# Appendix: Open-site floor in the removal of surface chlorine by atomic hydrogen

Atomic hydrogen that strips chlorine from a surface also attaches to the sites it has opened, and it removes hydrogen that is already bound there. This appendix derives the coverages that result from these three reactions. The chlorine decays exponentially with the hydrogen fluence, while the fraction of open sites tends to a nonzero limit fixed by the ratio of two cross-sections.

## A.1 Premises and conventions

**P1. Sites.** The surface carries a fixed number $N_s$ of equivalent sites per unit area, so that no etching or deposition takes place during the exposure. Each site is one surface bond and is chlorine-terminated, hydrogen-terminated or open (a dangling bond). The fractions of sites in these states are $\theta_c$, $\theta_h$ and $\theta_o$, with

$$\theta_c+\theta_h+\theta_o=1. \tag{A1}$$

Their values at the start of the exposure are $c_0>0$, $h_0$ and $o_0$.

**P2. Exposure.** Hydrogen atoms arrive with a flux $J(t)\ge 0$ that is uniform over the surface considered. The surface temperature and the distributions of energy and angle of the atoms are constant. The fluence is the number of atoms that have arrived per unit area,

$$F(t)=\int_0^t J(t')\,dt'. \tag{A2}$$

**P3. Reactions.** With an asterisk for a surface site, three reactions occur.

| Step | Reaction | Cross-section |
|---|---|---|
| Cl abstraction | $\mathrm{H(g)}+\mathrm{Cl}^*\rightarrow\mathrm{HCl(g)}+{}^*$ | $s_c$ |
| H attachment | $\mathrm{H(g)}+{}^*\rightarrow\mathrm{H}^*$ | $s_a$ |
| H abstraction | $\mathrm{H(g)}+\mathrm{H}^*\rightarrow\mathrm{H_2(g)}+{}^*$ | $s_h$ |

A cross-section $s$ is defined by the statement that a site in the reacting state is converted with probability $sJ\,dt$ in a time $dt$. The three cross-sections are positive constants, independent of the states of the neighbouring sites.

**P4. No other process.** The products HCl and H₂ leave without reacting again. There is no thermal desorption, no uptake of hydrogen by the bulk and no replacement of Cl by H in a single step. Section A.5 relaxes this premise by admitting an additional loss of bound hydrogen.

The results hold within P1–P4. These premises also limit the size of the cross-sections. The number of reactions per unit area and time, divided by $J$, is the probability that an arriving atom reacts:

$$P=N_s\,(s_c\theta_c+s_a\theta_o+s_h\theta_h). \tag{A3}$$

The bracket is a weighted mean of the three cross-sections. Hence $P\le 1$ for every composition of the surface if and only if none of them exceeds the area per site, $1/N_s$.

## A.2 Rate equations

By P3, the numbers of Cl abstractions, attachments and H abstractions per site in a time $dt$ are $s_c\theta_cJ\,dt$, $s_a\theta_oJ\,dt$ and $s_h\theta_hJ\,dt$. Each abstraction creates one open site, and each attachment turns one open site into a hydrogen-terminated one. Since $J\,dt=dF$, the balances of the three states are

$$\frac{d\theta_c}{dF}=-s_c\theta_c, \tag{A4}$$

$$\frac{d\theta_o}{dF}=s_c\theta_c+s_h\theta_h-s_a\theta_o, \tag{A5}$$

$$\frac{d\theta_h}{dF}=s_a\theta_o-s_h\theta_h. \tag{A6}$$

The right-hand sides add to zero, so (A1) is preserved. The flux has dropped out of the equations. Two exposures of equal fluence therefore produce the same surface, whatever their duration or pulse shape, and the coverages stay at their last values when the flux is switched off.

## A.3 Decay of the chlorine

Equation (A4) contains neither of the other two coverages, because no reaction in P3 returns chlorine to the surface. Separation of variables gives

$$\boxed{\theta_c(F)=c_0\,e^{-s_cF}.} \tag{A7}$$

The fluence that lowers the chlorine coverage to a target $\varepsilon<c_0$ follows by taking the logarithm:

$$F_\varepsilon=\frac{1}{s_c}\ln\frac{c_0}{\varepsilon}. \tag{A8}$$

Any positive target is thus reached at a finite fluence. Each further factor of ten costs the same increment, $(\ln 10)/s_c$, independent of $s_a$ and $s_h$.

## A.4 The open-site fraction

Define

$$S=s_a+s_h,\qquad f=\frac{s_h}{S},\qquad 1-f=\frac{s_a}{S}. \tag{A9}$$

Substituting $\theta_h=1-\theta_c-\theta_o$ in (A5) gives

$$\frac{d\theta_o}{dF}+S\theta_o=s_h+(s_c-s_h)\,\theta_c. \tag{A10}$$

This equation has the form $dy/dF+Sy=q(F)$, which will occur three times. Multiplication by $e^{SF}$ turns the left side into the derivative of $ye^{SF}$, and integration from zero gives

$$y(F)=y(0)\,e^{-SF}+\int_0^F e^{-S(F-x)}\,q(x)\,dx. \tag{A11}$$

Take $y=\theta_o-f$. Because $Sf=s_h$, the constant term of (A10) cancels, and the source is $q=(s_c-s_h)\,c_0e^{-s_cF}$ by (A7). The integral required is

$$g(F)=\int_0^F e^{-S(F-x)}e^{-s_cx}\,dx=\frac{e^{-s_cF}-e^{-SF}}{S-s_c}. \tag{A12}$$

For $s_c=S$ the integrand is constant and $g=Fe^{-SF}$, which is also the limit of the last expression. The open-site fraction is then

$$\theta_o(F)=f+(o_0-f)\,e^{-SF}+(s_c-s_h)\,c_0\,g(F), \tag{A13}$$

and $\theta_h$ follows from (A1).

These coverages stay between 0 and 1. The right side of (A10) equals $s_c\theta_c+s_h(1-\theta_c)$, which is non-negative, so $\theta_oe^{SF}$ cannot decrease. Likewise (A6) can be written as $d\theta_h/dF+S\theta_h=s_a(1-\theta_c)\ge0$, so $\theta_he^{SF}$ cannot decrease. All three fractions are therefore non-negative, and by (A1) none exceeds 1.

To find the limit of large fluence, let $m$ be the smaller of $s_c$ and $S$. The integrand of (A12) is positive and at most $e^{-mF}$, so $0\le g\le Fe^{-mF}$ and $g$ tends to zero. The second term of (A13) vanishes as well, which leaves

$$\boxed{\lim_{F\to\infty}\theta_o=f=\frac{s_h}{s_h+s_a},\qquad \lim_{F\to\infty}\theta_h=\frac{s_a}{s_h+s_a}.} \tag{A14}$$

The limit is independent of the initial coverages, of $s_c$ and of the flux. It is a steady state in which attachment and H abstraction proceed at equal rates, $s_af=s_h(1-f)=s_as_h/S$. Inserting these rates in (A3) gives the probability that an arriving atom is consumed,

$$P_\infty=\frac{2N_s\,s_as_h}{s_a+s_h}. \tag{A15}$$

The factor 2 counts the two atoms, one attached and one abstracting, that form each H₂ molecule. In this state further fluence converts atoms into molecules and leaves the composition of the surface unchanged.

## A.5 The limit as a floor

A surface that starts with $o_0=0$ has fewer open sites than $f$ at small fluence, so $f$ is not a lower bound on $\theta_o$ throughout the exposure. To obtain a bound, compare $\theta_o$ with the share $f$ of the sites that are free of chlorine:

$$u=\theta_o-f\,(1-\theta_c)=(1-f)\,\theta_o-f\,\theta_h. \tag{A16}$$

Admit at the same time any additional process that turns hydrogen-terminated sites into open ones, at a rate $r(F)\ge0$ per site and unit fluence. It adds $r$ to the right side of (A5), subtracts $r$ from that of (A6) and leaves (A7) unchanged. The case $r=0$ is P4.

Multiply (A5) by $1-f$, multiply (A6) by $f$, and subtract the second from the first. With $s_a\theta_o-s_h\theta_h=Su$, which follows from (A9) and (A16), the result is

$$\frac{du}{dF}+Su=(1-f)\,s_c\theta_c+r. \tag{A17}$$

By (A11),

$$u=u(0)\,e^{-SF}+(1-f)\,s_cc_0\,g(F)+\int_0^F e^{-S(F-x)}\,r(x)\,dx. \tag{A18}$$

The last two terms are non-negative, and $u(0)=(1-f)\,o_0-fh_0\ge-fh_0$. Hence $u\ge-fh_0e^{-SF}$, or

$$\boxed{\theta_o\ge b(F)=f\left(1-\theta_c-h_0\,e^{-SF}\right).} \tag{A19}$$

Equation (A7) gives $e^{-SF}=(\theta_c/c_0)^{S/s_c}$. An exposure that lowers the chlorine coverage to $\varepsilon$ therefore leaves

$$\theta_o\ge f\left[1-\varepsilon-h_0\left(\frac{\varepsilon}{c_0}\right)^{S/s_c}\right]. \tag{A20}$$

The bracket tends to 1 as $\varepsilon\to0$. This is the sense in which $f$ is a floor: as the removal of chlorine is carried towards completion, the lower bound on the open-site fraction rises to $f$, with or without the additional loss of hydrogen.

For first-order desorption with rate constant $k$ under a constant flux, the additional rate is $r=k\theta_h/J$. This amounts to replacing $s_h$ by $s_h+k/J$ in (A5) and (A6), and (A14) becomes

$$f_k=\frac{s_h+k/J}{S+k/J}=f+\frac{s_a\,k/J}{S\,(S+k/J)}. \tag{A21}$$

The excess over $f$ is positive and decreases as $J$ increases. Raising the flux brings the limit down towards $f$ but cannot take it below $f$.

## A.6 Approach to the limit from a saturated surface

Return to $r=0$ and let the surface start with no open sites, so that $o_0=0$ and $c_0+h_0=1$. Define

$$G(F)=e^{SF}g(F)=\int_0^F e^{(S-s_c)x}\,dx=\frac{e^{(S-s_c)F}-1}{S-s_c}. \tag{A22}$$

This function increases strictly from zero. It grows without bound for $s_c\le S$ and tends to $1/(s_c-S)$ for $s_c>S$. Equation (A13) becomes

$$\theta_o-f=e^{-SF}\left[(s_c-s_h)\,c_0\,G-f\right]. \tag{A23}$$

The slope $v=d\theta_o/dF$ obeys $dv/dF+Sv=-s_c(s_c-s_h)\,\theta_c$, as differentiation of (A10) shows. Its initial value is $p=s_cc_0+s_hh_0>0$ by (A5). A third use of (A11) gives

$$v=e^{-SF}\left[p-s_c(s_c-s_h)\,c_0\,G\right]. \tag{A24}$$

The signs of the two brackets separate three cases.

1. For $s_c\le s_h$, the bracket of (A23) is negative and that of (A24) is positive at every fluence. The open-site fraction rises monotonically to $f$.
2. For $s_h<s_c\le S$, each bracket changes sign once, because $G$ increases without bound. The open-site fraction crosses $f$, passes through a single maximum and approaches $f$ from above.
3. For $s_c>S$, the bracket of (A23) changes sign if and only if $(s_c-s_h)\,c_0>f\,(s_c-S)$, and the course is then that of case 2. Otherwise $\theta_o$ stays below $f$ and rises monotonically, since a slope that had turned negative would remain negative and prevent the approach to $f$.

When there is an overshoot, setting the brackets to zero and solving (A22) for $F$ gives the fluences of the crossing and of the maximum:

$$F_\times=\frac{1}{S-s_c}\ln\left[1+\frac{(S-s_c)\,f}{(s_c-s_h)\,c_0}\right], \tag{A25}$$

$$F_m=\frac{1}{S-s_c}\ln\left[1+\frac{(S-s_c)\,p}{s_c(s_c-s_h)\,c_0}\right]. \tag{A26}$$

For $s_c=S$ both are read as limits. The height of the maximum follows from (A10) with zero slope:

$$\theta_o(F_m)=f+\frac{s_c-s_h}{S}\,c_0\,e^{-s_cF_m}. \tag{A27}$$

Beyond $F_\times$ the stronger bound $\theta_o>f$ holds.

## A.7 Numerical illustration: Si(100) after a dichlorosilane dose

Consider a model of Si(100) that obeys P1–P4. All its surface parameters are assumed, so the results are those of the model.

- The assumed site density is $N_s$ = 7 × 10¹⁴ cm⁻².
- The dose is assumed to leave no open sites and to deposit Cl and H in the ratio of the formula SiH₂Cl₂, so that $c_0$ = 0.5 and $h_0$ = 0.5.
- The assumed cross-sections are $s_c$ = 1 Å², $s_a$ = 10 Å² and $s_h$ = 0.5 Å².

The surface is exposed to a constant flux $J$ = 10¹⁶ cm⁻² s⁻¹, and the chlorine target is $\varepsilon$ = 0.001.

The largest cross-section gives $N_ss_a$ = 0.70, which is below 1, as (A3) requires. From (A9), $S$ = 10.5 Å² and the floor is $f$ = 0.0476. Since $s_h<s_c<S$, the model falls under case 2 of Section A.6. The table follows from (A7), (A13) and (A1), with the fluences from (A25), (A26) and (A8), the time from $t=F/J$, and the bound $b$ from (A19).

| Point | $F$ (cm⁻²) | $t$ (s) | $\theta_c$ | $\theta_h$ | $\theta_o$ | $b$ |
|---|---|---|---|---|---|---|
| Crossing, $F_\times$ | 1.09 × 10¹⁵ | 0.109 | 0.448 | 0.504 | 0.04762 | 0.01866 |
| Maximum, $F_m$ | 3.56 × 10¹⁵ | 0.356 | 0.350 | 0.586 | 0.06429 | 0.03038 |
| Target, $F_\varepsilon$ | 6.21 × 10¹⁶ | 6.21 | 0.00100 | 0.951 | 0.04767 | 0.04757 |
| Doubled dose, $2F_\varepsilon$ | 1.24 × 10¹⁷ | 12.4 | 2.00 × 10⁻⁶ | 0.952 | 0.04762 | 0.04762 |

The open-site fraction peaks at 1.35 times the floor after 0.356 s, and the chlorine reaches its target after 6.21 s. Doubling that exposure lowers the chlorine coverage by a further factor of 500, while the open-site fraction falls by 0.11 % of its value. In the limit of large fluence the model surface consumes a fraction $P_\infty$ = 0.0667 of the arriving atoms to form H₂ and retains $N_sf$ = 3.33 × 10¹³ open sites per cm².

The open-site fraction $\theta_o$ and its lower bound $b$ are plotted against the fluence on a logarithmic axis, for $s_c$ = 1 Å², $s_a$ = 10 Å², $s_h$ = 0.5 Å² and a saturated initial surface with $c_0$ = 0.5. The open-site fraction crosses the floor $f$ = 0.0476 at $F_\times$ = 1.09 × 10¹⁵ cm⁻², peaks at $F_m$ = 3.56 × 10¹⁵ cm⁻² and then returns to $f$ from above. The bound rises monotonically to the same limit from below.

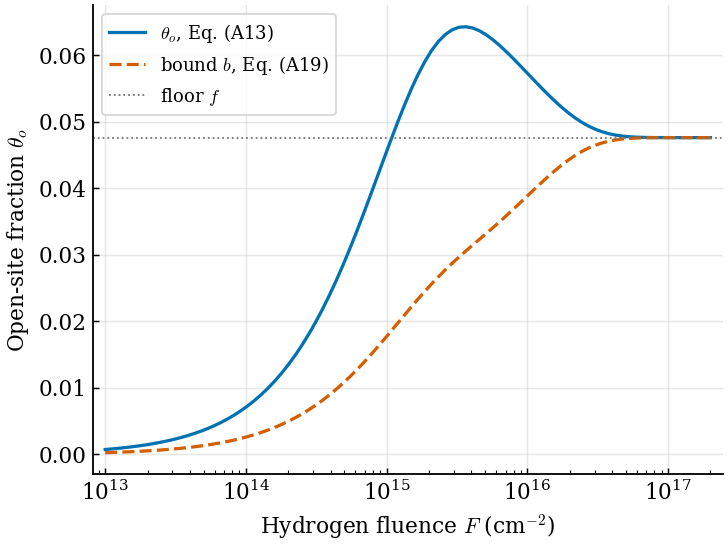

